# Polar rotor in a dc field: from free rotation to the pendular limit

## Model and scales

Take a rigid, spinless linear molecule with moment of inertia $I$, rotational constant $B=\hbar^2/2I$ (an energy) and permanent dipole $\mu$ along its axis. With $\theta$ the angle between the dipole and a static field $F$, and angular momentum $\mathbf L$ in units of $\hbar$,

$$H/B=\mathbf L^2-w\cos\theta,\qquad w=\mu F/B .$$

The reduced energy $\varepsilon=E/B$ of each state is therefore a function of the single number $w$, and the field scale is $F_0=B/\mu$. The Hellmann–Feynman theorem gives the orientation, $\langle\cos\theta\rangle=-d\varepsilon/dw$.

The projection $M$ on the field is conserved. Writing $\psi=e^{iM\phi}u(\theta)/\sqrt{\sin\theta}$ gives

$$-u''+\left[\frac{M^2-1/4}{\sin^2\theta}-\frac14-w\cos\theta\right]u=\varepsilon u .$$

At fixed $M$ this Sturm–Liouville problem has nondegenerate levels ordered by their number of nodes $n$. We label each state by its zero-field $J$, so $n=J-|M|$ at every field.

## Weak field

The operator $\cos\theta$ couples $J-1$ and $J$, across a gap $2J$, with squared matrix element $a_J^2=(J^2-M^2)/(4J^2-1)$. For $J\ge1$ and $w\ll1$, the second-order shift $w^2[a_J^2/2J-a_{J+1}^2/(2J+2)]$ gives

$$\varepsilon=J(J+1)+\frac{J(J+1)-3M^2}{2J(J+1)(2J-1)(2J+3)}\,w^2+O(w^4).$$

States with $3M^2<J(J+1)$ thus start out oriented against the field.

For the ground state the second-order coefficient is $-a_1^2/2$ and the fourth-order one is $a_1^4/8-a_1^2a_2^2/24$:

$$\varepsilon_0=-\frac{w^2}{6}+\frac{11w^4}{1080}+O(w^6),\qquad \langle\cos\theta\rangle_0=\frac w3-\frac{11w^3}{270}+O(w^5).$$

## Strong field

Let $w\to\infty$ at fixed $J$ and $M$. Set $g=\sqrt{2w}$ and $\theta=x\sqrt{2/g}$, which balances the kinetic and potential energies. Expanding about $\theta=0$ turns the operator acting on $u$ into

$$-w+\frac g2\left[-\frac{d^2}{dx^2}+\frac{M^2-1/4}{x^2}+x^2\right]+V_0+\frac{V_1}{g}+O(g^{-2}),$$

$$V_0=\frac{M^2-1}{3}-\frac{x^4}{12},\qquad V_1=\frac{2(M^2-1/4)x^2}{15}+\frac{x^6}{180}.$$

The bracket is a two-dimensional radial oscillator with eigenfunctions $x^{|M|+1/2}e^{-x^2/2}L_n^{|M|}(x^2)$, where $L_n^{|M|}$ is a Laguerre polynomial. Its eigenvalues are $2k$, with

$$k=2n+|M|+1=2J-|M|+1 .$$

The energy quantum $Bg=\sqrt{2B\mu F}$ is $\hbar$ times the pendulum frequency $\sqrt{\mu F/I}$.

By the Laguerre recurrence, $x^2$ has diagonal elements $k$ and elements $-\sqrt{n(n+|M|)}$ between $n-1$ and $n$. Squaring this matrix gives $\langle x^4\rangle=(3k^2-M^2+1)/2$. Adding $\langle V_0\rangle$ to the oscillator energy yields the **pendular limit**:

$$\boxed{\frac EB=-w+k\sqrt{2w}+\frac{3M^2-3-k^2}{8}+O(w^{-1/2})}$$

The constant drops out on differentiation, so the orientation has no $1/w$ term:

$$\boxed{\langle\cos\theta\rangle=1-\frac{k}{\sqrt{2w}}+O(w^{-3/2})}$$

For the ground state ($k=1$) we go one order further. Here $\langle x^2\rangle=1$ and $\langle x^6\rangle=6$, so $\langle V_1\rangle=0$. The operator $x^4$ connects $n=0$ to $n=1$ and $2$ with elements $-4$ and $2$, across gaps $2g$ and $4g$. Second order in $V_0$ contributes $-(16/2g+4/4g)/144=-1/(16g)$, and

$$\varepsilon_0=-w+g-\frac12-\frac1{16g}+O(g^{-2}),\qquad \langle\cos\theta\rangle_0=1-\frac1g-\frac1{16g^3}+O(g^{-4}).$$

## Crossovers

- **Small angles.** To leading order $\langle\theta^2\rangle=2k/g$, so the pendular expansion requires $w\gg w_k=2k^2$. At $w_k$ the boxed orientation equals $1/2$.
- **Weak-field side.** The cubic term of the ground-state orientation matches the linear term in size at $w=\sqrt{90/11}$, or 2.86, to be compared with $w_1=2$.
- **Rotation to libration.** For $M=0$ and $\varepsilon\ge w$, the Bohr–Sommerfeld rule is $\int_0^\pi\sqrt{\varepsilon+w\cos\theta}\,d\theta=\pi(J+\tfrac12)$. At the barrier top, $\varepsilon=w$, the integral is $2\sqrt{2w}$. The semiclassical level therefore sinks below the barrier at $w=\pi^2k^2/32$, again proportional to $k^2$.

Reaching $\langle\cos\theta\rangle=1-\delta$ with $\delta\ll1$ takes $F\simeq F_0k^2/(2\delta^2)$. Halving $\delta$ costs four times the field.

## Lattice light

Model the lattice light, polarized along the dc field, by an added term $-U\cos^2\theta$ at a fixed molecular position. This introduces a second ratio, $U/B$, which we take to be small and treat to first order.

With $y=1-\cos\theta$ we have $\cos^2\theta=1-2y+y^2$. Up to $O(g^{-3})$, $\langle y\rangle=k/g$ and $\langle y^2\rangle=\langle x^4\rangle/g^2$, so

$$\Delta E=-U\left[1-\frac{2k}{g}+\frac{3k^2-M^2+1}{2g^2}+O(g^{-3})\right].$$

The transition $(J,|M|)=(0,0)\to(1,1)$ therefore shifts by $U(2/g-4/g^2)$ to this order. Its light shift falls as $F^{-1/2}$ at large field.

## Numbers for a model molecule

For a setting such as NaCs in an optical lattice, take a model molecule with assumed round parameters: $B/h$ = 2 GHz, $\mu$ = 5 D and $U/h$ = 1 MHz. All results below belong to this model.

The field scale is $F_0$ = 0.795 kV/cm. The crossovers $w_k$ lie at 1.59, 6.36 and 14.3 kV/cm for $(J,|M|)=(0,0)$, $(1,1)$ and $(1,0)$.

The table compares the two ground-state series for $\langle\cos\theta\rangle$ with diagonalization in the 40 lowest free-rotor states of the given $M$, at $U=0$.

| $F$ (kV/cm) | $w$ | Weak-field series | Pendular series | Diagonalization |
|---|---|---|---|---|
| 0.5 | 0.629 | 0.1996 | 0.0643 | 0.2004 |
| 1 | 1.26 | 0.3383 | 0.3540 | 0.3576 |
| 2 | 2.52 | 0.1893 | 0.5488 | 0.5393 |
| 10 | 12.6 | – | 0.8002 | 0.8000 |
| 40 | 50.3 | – | 0.9003 | 0.9003 |

The weak-field series is within one percent in the first row, and the pendular series is within one part in a thousand in the last two.

The two series cross a little above $w=1$, and between them they follow the ground-state orientation through the whole crossover. The plot compares them at $U=0$ with $-d\varepsilon_0/dw$ from diagonalization in the four lowest $M=0$ states, which suffice at these fields. The weak-field series turns over and falls to zero at $w$ = 2.86, while the pendular series is already close to the numerical curve below $w_1=2$.

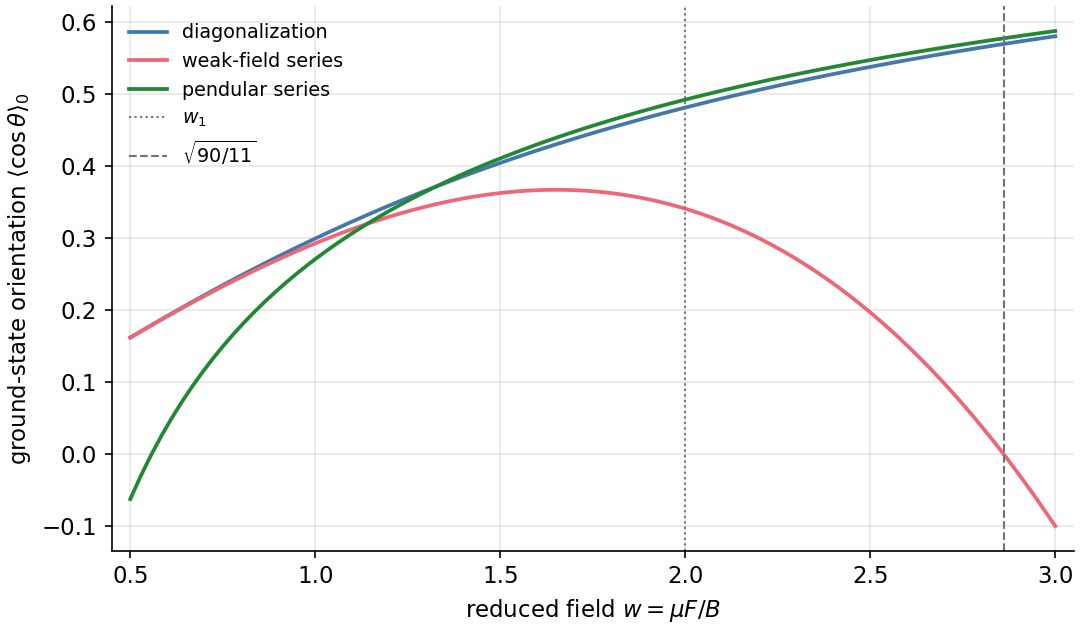

The states $(0,0)$ and $(1,1)$ share the constant $-1/2$ in $\varepsilon$, so their gap is $B[g+O(g^{-1})]$. At 40 kV/cm, $Bg/h$ is 20.07 GHz, against 20.10 GHz from diagonalization. The lattice shifts this transition by 160 kHz according to the expansion, and by 160 kHz when $\langle\cos^2\theta\rangle$ is taken from the numerical eigenvectors.